# Rate coefficient of a narrow attachment resonance

## Problem

A low-pressure discharge in carbon monoxide is modelled with a single channel of dissociative attachment,

$$e+\mathrm{CO}\rightarrow \mathrm{C}+\mathrm{O}^- .$$

Its cross section as a function of the electron energy $E$ is assumed to be a triangular peak,

$$\sigma(E)=\sigma_0\left(1-\frac{|E-E_r|}{\Delta}\right)\quad\text{for } |E-E_r|\le\Delta ,$$

and zero elsewhere. The assumed parameters are the resonance energy $E_r$ = 10 eV, the height $\sigma_0$ = 2 × 10⁻²³ m² and the full width at half maximum $\Delta$ = 1 eV. All results below belong to this model and are not measured properties of CO.

The electrons have the density $n_e$ = 10¹⁶ m⁻³ and an isotropic Maxwellian distribution, which attachment is taken not to disturb. Their temperature is written in energy units, $T=k_BT_e$, and is $T$ = 3 eV. The gas is ideal, with pressure $p$ = 2 Pa and temperature $T_g$ = 400 K. The molecules are treated as being at rest in the collisions.

Constants: electron mass $m$ = 9.109 × 10⁻³¹ kg, $k_B$ = 1.381 × 10⁻²³ J/K, and 1 eV = 1.602 × 10⁻¹⁹ J.

**(a)** Derive the rate coefficient $K_0(T)$ of a narrow peak in terms of $E_r$ and the integrated cross section $S=\int\sigma\,dE$. State what "narrow" requires.

**(b)** Evaluate $K_0$, the attachment frequency per electron and the production rate of O⁻ per unit volume.

**(c)** Find the temperature at which $K_0$ is largest, and the largest value.

**(d)** Find the temperatures at which $K_0$ is half its largest value.

**(e)** Calculate the rate coefficient with the finite width retained. Compare it with $K_0$ at 3 eV and at 0.5 eV, and find how far the width shifts the maximum.

## Solution

### (a) The narrow-peak formula

An electron of speed $v$ moving among molecules of density $n_g$ attaches with the frequency $n_g\sigma v$. Averaging over the electrons gives the number of events per unit volume and time as $n_en_gK$, with

$$K=\langle\sigma v\rangle=\int_0^\infty\sigma(E)\,v(E)\,f(E)\,dE .$$

Here $f$ is the energy distribution, normalised to one. The Maxwellian distribution of speeds is

$$F(v)=4\pi v^2\left(\frac{m}{2\pi T}\right)^{3/2}\exp\left(-\frac{mv^2}{2T}\right).$$

With $v=\sqrt{2E/m}$ and $dv/dE=1/(mv)$, it becomes

$$f(E)=F(v)\frac{dv}{dE}=\frac{2}{\sqrt{\pi}}\,T^{-3/2}\sqrt{E}\;e^{-E/T}.$$

The factors $\sqrt E$ in $v$ and in $f$ combine, so that for any shape of the cross section

$$K=\sqrt{\frac{8}{\pi m}}\;T^{-3/2}\int_0^\infty \sigma(E)\,E\,e^{-E/T}\,dE . \tag{1}$$

Put $E=E_r+u$, where $|u|\le\Delta$ on the peak. The factor that multiplies $\sigma$ is

$$E\,e^{-E/T}=E_r\,e^{-E_r/T}\left(1+\frac{u}{E_r}\right)e^{-u/T}.$$

The last two factors are close to one across the peak if

$$\Delta\ll E_r\quad\text{and}\quad\Delta\ll T .$$

These two conditions define a narrow peak. Under them $E_re^{-E_r/T}$ comes out of the integral, and what remains is $S$:

$$\boxed{K_0(T)=\sqrt{\frac{8}{\pi m}}\;S\,E_r\,T^{-3/2}\,e^{-E_r/T}} \tag{2}$$

The height and shape of the peak enter (2) through the area $S$ alone.

### (b) Numerical values

To carry the units, group (2) as a speed, an area and a pure number:

$$K_0=\bar v\cdot\frac{SE_r}{T^2}\cdot e^{-E_r/T},\qquad \bar v=\sqrt{\frac{8T}{\pi m}} .$$

Since $S$ is an area times an energy, $SE_r/T^2$ is an area and $K_0$ has the unit m³/s. The energies in this area and in the exponent may stay in eV. In the mean speed $\bar v$, with $m$ in kg, the temperature is inserted as $T$ = 4.81 × 10⁻¹⁹ J.

The triangle has the base $2\Delta$ and the height $\sigma_0$, so $S=\sigma_0\Delta$ = 2.00 × 10⁻²³ m² eV. The three factors are:

- $\bar v$ = 1.16 × 10⁶ m/s,
- $SE_r/T^2$ = 2.22 × 10⁻²³ m²,
- $e^{-E_r/T}$ = 0.0357, from $E_r/T$ = 3.33.

Their product is

$K_0$ = (1.16 × 10⁶ m/s) × (2.22 × 10⁻²³ m²) × 0.0357 = **9.19 × 10⁻¹⁹ m³/s**.

The ideal gas law gives $n_g=p/(k_BT_g)$ = 3.62 × 10²⁰ m⁻³. The attachment frequency per electron is then

$\nu_a=n_gK_0$ = (3.62 × 10²⁰ m⁻³) × (9.19 × 10⁻¹⁹ m³/s) = **333 s⁻¹**.

Each event removes one electron and makes one negative ion, so the production rate of O⁻ is

$G=n_e\nu_a$ = (10¹⁶ m⁻³) × (333 s⁻¹) = **3.33 × 10¹⁸ m⁻³ s⁻¹**.

### (c) The maximum

By (2), $\ln K_0$ equals $-\tfrac32\ln T-E_r/T$ plus a constant. Its logarithmic slope is

$$\frac{d\ln K_0}{d\ln T}=\frac{E_r}{T}-\frac32 . \tag{3}$$

The slope is positive for $T<2E_r/3$ and negative for $T>2E_r/3$. Hence $K_0$ has a single maximum, at

$$\boxed{T_*=\frac{2}{3}E_r}$$

At this temperature the mean electron energy $3T/2$ equals the resonance energy. Inserting $T_*$ into (2) gives

$$K_{\max}=\sqrt{\frac{8}{\pi m}}\,\frac{S}{\sqrt{E_r}}\left(\frac32\right)^{3/2}e^{-3/2}=S\,e^{-3/2}\sqrt{\frac{27}{\pi mE_r}} .$$

For the model, $T_*$ = **6.67 eV** and $K_{\max}$ = **1.74 × 10⁻¹⁸ m³/s**.

The discharge at 3 eV lies on the rising side, with $K_0/K_{\max}$ = 0.530. By (3), a small relative change of $T$ there changes $K_0$ by 1.83 times that relative amount.

### (d) The half-maximum temperatures

Let $y=T_*/T$, so that $E_r/T=3y/2$. Dividing (2) by $K_{\max}$ gives

$$\frac{K_0}{K_{\max}}=y^{3/2}e^{-3(y-1)/2}=\left(y\,e^{1-y}\right)^{3/2}.$$

The function $ye^{1-y}$ rises from zero at $y=0$ to one at $y=1$ and then falls towards zero. Every positive value of $K_0$ below $K_{\max}$ is therefore reached at two temperatures. For half the maximum the condition is

$$y\,e^{1-y}=2^{-2/3}.$$

Its numerical roots are $y$ = 2.29 and $y$ = 0.319. With $T=T_*/y$, the two temperatures are **2.91 eV** and **20.9 eV**.

Does a narrow peak in the cross section give a narrow peak in the rate coefficient? The plot of $K_0$ against $T$ on a logarithmic temperature axis, at fixed $E_r$ = 10 eV and $S$ = 2.00 × 10⁻²³ m² eV, shows that it does not: although the resonance is only 1 eV wide, $K_0$ stays above half its largest value from 2.91 eV to 20.9 eV. The curve rises steeply with the factor $e^{-E_r/T}$, passes its maximum at $T_*$ = 6.67 eV and then falls more slowly, approaching a $T^{-3/2}$ law.

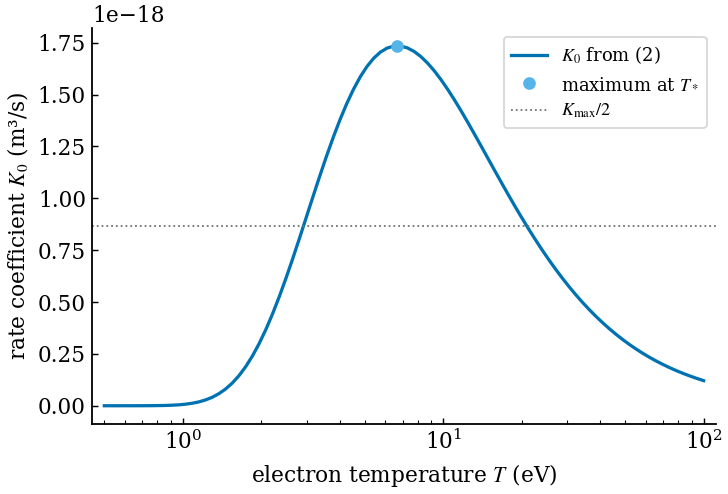

### (e) The finite width

Because $\Delta<E_r$, the whole triangle lies at positive energy. Put $b=1/T$ and define

$$L(b)=\int_0^\infty\sigma(E)\,e^{-bE}\,dE .$$

The integral in (1) is $-dL/db$. Adding the contributions at $E_r+u$ and $E_r-u$ and integrating by parts gives

$$L=2\sigma_0e^{-bE_r}\int_0^\Delta\left(1-\frac u\Delta\right)\cosh(bu)\,du=2\sigma_0e^{-bE_r}\,\frac{\cosh(b\Delta)-1}{b^2\Delta}.$$

With $x=b\Delta/2=\Delta/(2T)$ and $\cosh 2x-1=2\sinh^2x$, this is

$$L=S\,e^{-bE_r}\left(\frac{\sinh x}{x}\right)^2 .$$

Since $dx/db=\Delta/2$, logarithmic differentiation yields

$$-\frac{dL}{db}=L\left[E_r-\Delta\left(\coth x-\frac1x\right)\right].$$

Inserting this into (1) and dividing by (2) gives the width factor

$$\boxed{C=\frac{K}{K_0}=\left(\frac{\sinh x}{x}\right)^2\left[1-\frac{\Delta}{E_r}\left(\coth x-\frac1x\right)\right]} \tag{4}$$

For small $x$, $(\sinh x/x)^2=1+x^2/3+\dots$ and $\coth x-1/x=x/3+\dots$, so to second order in the width

$$C\approx1+\frac{\Delta^2}{12T^2}-\frac{\Delta^2}{6TE_r}. \tag{5}$$

The values at the two temperatures are:

| $T$ (eV) | $x$ | $K_0$ (m³/s) | $C$ from (4) | $C$ from (5) | $K=CK_0$ (m³/s) |
|---|---|---|---|---|---|
| 3 | 0.167 | 9.189 × 10⁻¹⁹ | 1.0037 | 1.0037 | 9.223 × 10⁻¹⁹ |
| 0.5 | 1 | 7.803 × 10⁻²⁵ | 1.3379 | 1.3000 | 1.044 × 10⁻²⁴ |

At 3 eV the finite width raises the results of (b) by 0.37 %. At 0.5 eV it raises the rate coefficient by 34 %, although $\Delta/E_r$ is the same. The condition $\Delta\ll E_r$ is thus not sufficient: at the lower temperature $\Delta>T$, and the second condition of (a) is violated.

To locate the maximum of $K=CK_0$, take $\ln C\approx C-1$ from (5) and set $T^2\,d\ln K/dT$ to zero:

$$E_r-\frac32T-\frac{\Delta^2}{6T}+\frac{\Delta^2}{6E_r}=0 .$$

To second order in $\Delta$, the temperature in the third term may be replaced by $2E_r/3$. The last two terms then add up to $-\Delta^2/(12E_r)$, and the maximum lies at

$$T\approx\frac23E_r-\frac{\Delta^2}{18E_r}.$$

The width of the model peak lowers the temperature of the maximum by **0.0056 eV**, from 6.667 eV to 6.661 eV.